\section{D-optimal sites for a full quadratic wafer map}

\subsection{Model, conventions and result}

An oxide thickness map is measured inside a circle of radius $R$ centred on the wafer. Positions are divided by $R$, so the measured region is the unit disk $r^2=x^2+y^2\le 1$, with $x=r\cos\theta$ and $y=r\sin\theta$. The mean thickness is a full quadratic with six unknown coefficients,
\begin{equation}
 \tau(x,y)=\beta_0+\beta_1x+\beta_2y+\beta_3x^2+\beta_4xy+\beta_5y^2 .
 \label{eq:model}
\end{equation}
Each reading is the mean thickness at its site plus an error. The errors have zero mean and common variance $\sigma^2$, and they are independent. The coefficients are estimated by ordinary least squares.

A design $\xi$ is a probability measure on the disk. A plan of $n$ readings is the design that gives mass $1/n$ to each reading, with masses added where a site is repeated. A continuous design may have any masses that sum to one. Let the column vector $g$ hold six functions that form a basis of the quadratics. The information matrix per reading and the standardized variance are
\begin{equation}
 M(\xi)=\int g\,g^{T}\,d\xi,\qquad
 d_\xi(x,y)=g(x,y)^{T}M(\xi)^{-1}g(x,y).
 \label{eq:defs}
\end{equation}
The fitted mean at $(x,y)$ has variance $\sigma^2d_\xi(x,y)/n$. This is the prediction variance meant below; it excludes the error of a new reading.

A change of basis $h=Ag$ with invertible $A$ turns $M$ into $AMA^{T}$. It multiplies $\det M$ by the fixed factor $(\det A)^2$ and leaves $d_\xi$ unchanged. A D-optimal design maximizes $\det M$, so it does not depend on the basis, and each derivation may choose its own.

If $M(\xi)$ is singular, some nonzero quadratic vanishes at almost every site of the design. The readings then cannot determine its coefficient in the map, and the fitted mean is undetermined wherever that quadratic is nonzero. Such a design has determinant zero and is assigned an infinite largest variance. The comparisons below therefore concern nonsingular designs.

\paragraph{Result.} A continuous D-optimal design puts mass $1/6$ at the centre and mass $5/6$ uniformly on the edge circle $r=1$. The uniform circle may be replaced by $m\ge5$ equally spaced edge sites of equal mass. The largest prediction variance is
\begin{equation}
 \max_{r\le1}\operatorname{Var}\hat\tau=\frac{6\sigma^2}{n},
 \label{eq:result}
\end{equation}
and no design has a smaller one. For a plan of $n$ readings these masses are realizable when $n$ is a multiple of 6.

\paragraph{Equally spaced angles.} Let $\theta_k=\theta_0+2\pi k/m$ for $k=1,\dots,m$. For an integer $j$ with $0<j<m$, the geometric sum gives
\begin{equation}
 \sum_{k=1}^{m}e^{\mathrm{i}j\theta_k}
 =e^{\mathrm{i}j(\theta_0+2\pi/m)}\,\frac{1-e^{2\pi\mathrm{i}j}}{1-e^{2\pi\mathrm{i}j/m}}=0 .
 \label{eq:geom}
\end{equation}
On the edge circle, the product of two quadratics is a trigonometric polynomial of degree at most 4. For $m\ge5$ its average over the $m$ angles therefore equals its average over the full circle. The ring of $m$ sites and the uniform circle give the same information matrix.

\subsection{First derivation: rotation averaging and calculus}

\paragraph{Reduction to two moments.} Take the basis
\begin{equation}
 g=(1,\;r^2,\;r\cos\theta,\;r\sin\theta,\;r^2\cos2\theta,\;r^2\sin2\theta)^{T}.
 \label{eq:polar}
\end{equation}
It spans the quadratics, because $r^2\cos2\theta=x^2-y^2$ and $r^2\sin2\theta=2xy$. Let $\xi_k$ be the design $\xi$ rotated by $2\pi k/5$, with $k=1,\dots,5$. The rotation leaves the first two entries of $g$ fixed and rotates the other two pairs, so it acts on $g$ through an orthogonal matrix $Q_k$. Hence
\begin{equation}
 M(\xi_k)=Q_kM(\xi)Q_k^{T},\qquad \det M(\xi_k)=\det M(\xi).
\end{equation}
Let $\bar\xi$ be the average of the five rotated designs. The function $\log\det$ is strictly concave on positive definite matrices, so
\begin{equation}
 \log\det M(\bar\xi)\ge\frac15\sum_{k=1}^{5}\log\det M(\xi_k)=\log\det M(\xi).
 \label{eq:concave}
\end{equation}
It is enough to maximize over the averaged designs.

Every entry of $gg^{T}$ is a combination of powers of $r$ times harmonics in $\theta$ of order at most 4. By \eqref{eq:geom} with $m=5$, averaging removes the harmonics of orders 1 to 4. The squares $\cos^2\theta$, $\sin^2\theta$, $\cos^22\theta$ and $\sin^22\theta$ leave the constant $1/2$. With the moments
\begin{equation}
 a=\int r^2\,d\xi,\qquad b=\int r^4\,d\xi ,
\end{equation}
the averaged information matrix is block diagonal:
\begin{equation}
 M(\bar\xi)=\begin{pmatrix}1&a\\a&b\end{pmatrix}\oplus
 \operatorname{diag}\left(\frac a2,\frac a2,\frac b2,\frac b2\right).
 \label{eq:block}
\end{equation}

\paragraph{Maximum of the determinant.} From \eqref{eq:block},
\begin{equation}
 \det M(\bar\xi)=\frac{a^2b^2(b-a^2)}{16}.
 \label{eq:det}
\end{equation}
The Cauchy--Schwarz inequality gives $b\ge a^2$, and $r\le1$ gives $b\le a$. At fixed $a>0$ the derivative with respect to $b$ is
\begin{equation}
 \frac{\partial}{\partial b}\,\frac{a^2b^2(b-a^2)}{16}=\frac{a^2b\,(3b-2a^2)}{16}>0
 \qquad(b\ge a^2).
\end{equation}
The determinant therefore increases with $b$ up to the bound $b=a$, and
\begin{equation}
 \det M(\bar\xi)\le\frac{a^5(1-a)}{16}.
 \label{eq:onevar}
\end{equation}
The derivative of $a^5(1-a)$ is $a^4(5-6a)$. It is positive below $a=5/6$ and negative above, so the maximum is at $a=5/6$:
\begin{equation}
 \max_\xi\det M(\xi)=\frac1{16}\left(\frac56\right)^5\frac16 .
 \label{eq:maxdet}
\end{equation}

The condition $b=a$ reads $\int r^2(1-r^2)\,d\xi=0$. The integrand is nonnegative on the disk, so all the mass lies at $r=0$ or $r=1$. The edge mass then equals $a=5/6$, and the centre receives $1/6$. The uniform circle with this mass attains \eqref{eq:maxdet}, and so does any ring of $m\ge5$ equally spaced sites.

These two masses are also necessary. If $\xi$ is D-optimal, equality holds in \eqref{eq:concave}. Strict concavity makes the five matrices $M(\xi_k)$ equal, so $M(\xi)=M(\bar\xi)$ with $a=b=5/6$. The angular distribution on the edge may vary, but the information matrix and the masses at the two radii may not.

\paragraph{Prediction variance.} Inverting the blocks in \eqref{eq:block} gives
\begin{equation}
 d_{\bar\xi}(r)=\frac{b-2ar^2+r^4}{b-a^2}+\frac{2r^2}{a}+\frac{2r^4}{b}.
 \label{eq:dgeneral}
\end{equation}
At $a=b=5/6$ the denominator of the first term is $5/36$, and
\begin{equation}
\begin{aligned}
 d_*(r)&=6-12r^2+\frac{36}{5}r^4+\frac{12}{5}r^2+\frac{12}{5}r^4\\
 &=6-\frac{48}{5}\,r^2(1-r^2).
\end{aligned}
 \label{eq:dstar}
\end{equation}
On the disk $d_*\le6$, with equality at the centre and on the edge. This gives the value in \eqref{eq:result}.

For any nonsingular design, the average of the standardized variance over the design itself is
\begin{equation}
 \int d_\xi\,d\xi=\operatorname{tr}\left(M(\xi)^{-1}\int gg^{T}d\xi\right)=\operatorname{tr}I_6=6 .
 \label{eq:average}
\end{equation}
A maximum is at least an average, so $\max d_\xi\ge6$. The value $6\sigma^2/n$ is the least possible, which completes the first derivation.

\subsection{Second derivation: six interpolating quadratics}

\paragraph{A basis tied to six sites.} Take the centre and the five edge sites at angles $\theta_k=\theta_0+2\pi k/5$, $k=1,\dots,5$. Define
\begin{equation}
\begin{aligned}
 \ell_c&=1-r^2,\\
 \ell_k&=\frac15\left[r^2+2r\cos(\theta-\theta_k)+2r^2\cos2(\theta-\theta_k)\right].
\end{aligned}
 \label{eq:lagrange}
\end{equation}
All six are quadratics in $x$ and $y$. The function $\ell_c$ is 1 at the centre and 0 on the edge, and each $\ell_k$ is 0 at the centre. On the edge, with $\varphi=\theta-\theta_k$,
\begin{equation}
 \ell_k=\frac15\left(1+2\cos\varphi+2\cos2\varphi\right)
 =\frac15\sum_{j=-2}^{2}e^{\mathrm{i}j\varphi}.
\end{equation}
This is 1 at $\varphi=0$. At the other four sites $\varphi$ is a nonzero multiple of $2\pi/5$, and the five terms are the five fifth roots of unity, whose sum is zero. Each function is thus 1 at its own site and 0 at the other five. The six functions are linearly independent and form a basis of the quadratics. Let $\ell$ be the column vector that holds them.

\paragraph{Sum of squares.} Square $\ell_k$ and sum over $k$. The cross terms contain harmonics of orders 1, 2 and 3, which vanish by \eqref{eq:geom} with $m=5$. The squared cosines contribute $1/2$ each on average, because their harmonics of orders 2 and 4 vanish too. Hence
\begin{equation}
 \sum_{k=1}^{5}\ell_k^2=\frac15\left(r^4+2r^2+2r^4\right)=\frac{2r^2+3r^4}{5},
\end{equation}
and with $\ell_c^2=1-2r^2+r^4$,
\begin{equation}
 S(r)=\ell_c^2+\sum_{k=1}^{5}\ell_k^2=1-\frac85\,r^2(1-r^2).
 \label{eq:squares}
\end{equation}
On the disk $S\le1$, with equality at $r=0$ and $r=1$.

\paragraph{Bound on the determinant.} Let $N(\xi)=\int\ell\ell^{T}d\xi$ be the information matrix in this basis, with eigenvalues $\nu_1,\dots,\nu_6\ge0$. By \eqref{eq:squares},
\begin{equation}
 \operatorname{tr}N(\xi)=\int S\,d\xi\le1 .
 \label{eq:trace}
\end{equation}
The inequality between the geometric and arithmetic means gives, for every design,
\begin{equation}
 \det N(\xi)=\prod_{i=1}^{6}\nu_i\le\left(\frac{\operatorname{tr}N(\xi)}{6}\right)^6\le\frac1{6^6}.
 \label{eq:amgm}
\end{equation}
Now give mass $1/6$ to each of the six sites. At each site $\ell$ is a unit coordinate vector, so $N=I_6/6$ and $\det N=1/6^6$. The bound is attained, and the six-site design is D-optimal. By the statement after \eqref{eq:geom}, spreading the edge mass $5/6$ over $m\ge5$ equally spaced sites, or over the whole circle, leaves $N=I_6/6$. Those designs are D-optimal as well.

Equality in \eqref{eq:amgm} also fixes the masses. It requires $\int S\,d\xi=1$, so the design lies on $r=0$ and $r=1$. It requires equal eigenvalues, so $N=I_6/6$. The diagonal entry $\int(1-r^2)^2d\xi=1/6$ is then the mass at the centre.

\paragraph{Bound on the variance.} For $N=I_6/6$ the standardized variance is $6S(r)\le6$, with equality at the centre and on the edge. For a competing nonsingular design, evaluate its standardized variance at the same six sites. At site $i$ it is the diagonal entry $(N^{-1})_{ii}$. The Cauchy--Schwarz inequality gives $\sum\nu_i\sum\nu_i^{-1}\ge36$, so
\begin{equation}
 \sum_{i=1}^{6}(N^{-1})_{ii}=\sum_{i=1}^{6}\frac1{\nu_i}\ge\frac{36}{\operatorname{tr}N}\ge36 .
 \label{eq:six}
\end{equation}
At least one of the six values is 6 or more. Every design has a largest prediction variance of at least $6\sigma^2/n$, which completes the second derivation.

\subsection{What each route assumes}

Both routes assume the quadratic mean \eqref{eq:model}, errors with zero mean and equal variance, and least-squares estimation. Of the independence of the errors, both use that the errors are uncorrelated. Both use \eqref{eq:geom} for sums over equally spaced angles. Neither uses the bound on the determinant or on the variance found by the other.

The first route further assumes that
\begin{itemize}
 \item the measured region is carried onto itself by rotations through $2\pi/5$, so that the rotated copies of a design are admissible;
 \item designs may be averaged, which requires continuous masses;
 \item $\log\det$ is strictly concave on positive definite matrices.
\end{itemize}
It needs no candidate design: the masses $1/6$ and $5/6$ come out of the maximization.

The second route further assumes that
\begin{itemize}
 \item six candidate sites are named at the start;
 \item these sites belong to the measured region;
 \item the region lies in the disk, so that $S\le1$ on it.
\end{itemize}
It uses neither rotation of the competing designs nor concavity of $\log\det$. Its bounds therefore hold unchanged on any part of the disk that contains the six sites, whatever the shape of that part.

\subsection{Six oxide thickness readings on a 300~mm wafer}

An edge exclusion of 3~mm leaves $R=147$~mm. With $n=6$ the result prescribes one reading at the centre and one at each of five equally spaced edge sites. Fewer edge sites would not do: with fewer than six distinct sites, $M$ is a sum of fewer than six matrices of rank one and is singular. The start angle $\theta_0$ is free; the table takes $\theta_0=0$ and lists made-up readings.

\begin{center}
\begin{tabular}{lrrr}
Site & $X$ (mm) & $Y$ (mm) & Thickness (nm)\\
\hline
centre & 0 & 0 & 8.00\\
$k=1$ & 45.4 & 139.8 & 8.21\\
$k=2$ & $-$118.9 & 86.4 & 8.15\\
$k=3$ & $-$118.9 & $-$86.4 & 8.12\\
$k=4$ & 45.4 & $-$139.8 & 8.18\\
$k=5$ & 147.0 & 0 & 8.24\\
\end{tabular}
\end{center}

Six readings determine six coefficients, so the fitted map passes through every reading:
\begin{equation}
 \hat\tau(r,\theta)=y_c\,\ell_c+\sum_{k=1}^{5}y_k\,\ell_k .
 \label{eq:fit}
\end{equation}
The residuals are zero and carry no information on $\sigma$, which has to come from elsewhere. Here it is an assumed 0.05~nm.

The coefficient of $r^2$ in the basis \eqref{eq:polar} measures the bowl of the map, the mean on the edge circle minus the value at the centre. By \eqref{eq:fit} and \eqref{eq:lagrange} its estimate is $\bar y-y_c$, where $\bar y$ is the mean of the five edge readings. The table gives 0.180~nm. Its variance is $\sigma^2/5+\sigma^2$, so its standard error is $\sigma\sqrt{6/5}=0.0548$~nm.

The standard error of the fitted thickness is $\sigma\sqrt{S(r)}$. It is largest at the centre and on the edge, where it equals $\sigma$. It is smallest at $r=1/\sqrt2$, a distance of 103.9~mm from the centre, where it is $\sigma\sqrt{3/5}=0.0387$~nm.

The identity \eqref{eq:squares} holds for every $r$, so it also gives the cost of a smaller ring. With the five sites at radius $\rho R$ and $\rho<1$, the scaled radius of the region's edge is $1/\rho$, and the variance there is
\begin{equation}
 \operatorname{Var}\hat\tau(\text{edge})=\sigma^2\left[1+\frac85\,\frac1{\rho^2}\left(\frac1{\rho^2}-1\right)\right]>\sigma^2 .
 \label{eq:inner}
\end{equation}
For a ring at 120~mm the standard error at the edge of the region is 0.0742~nm, against 0.05~nm for the D-optimal ring.

With the D-optimal ring the standard error stays at or below $\sigma$ over the whole measured region, whereas with the smaller ring it climbs steeply above $\sigma$ outside the ring. The smaller ring does slightly better near the centre, but its largest error is at the edge of the region. The curves give the standard error of the fitted thickness against distance from the centre for rings at 147~mm and 120~mm, each with five equally spaced readings plus one at the centre and $\sigma=0.05$~nm.

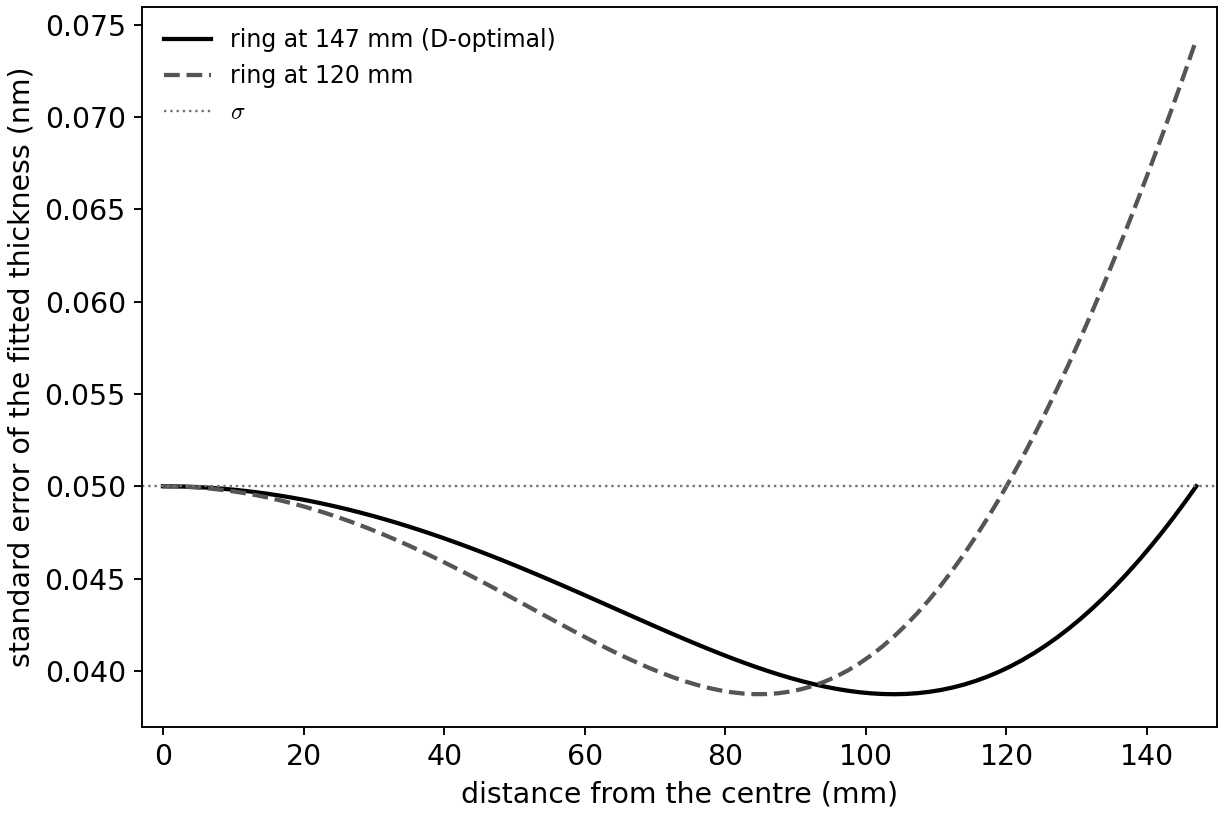

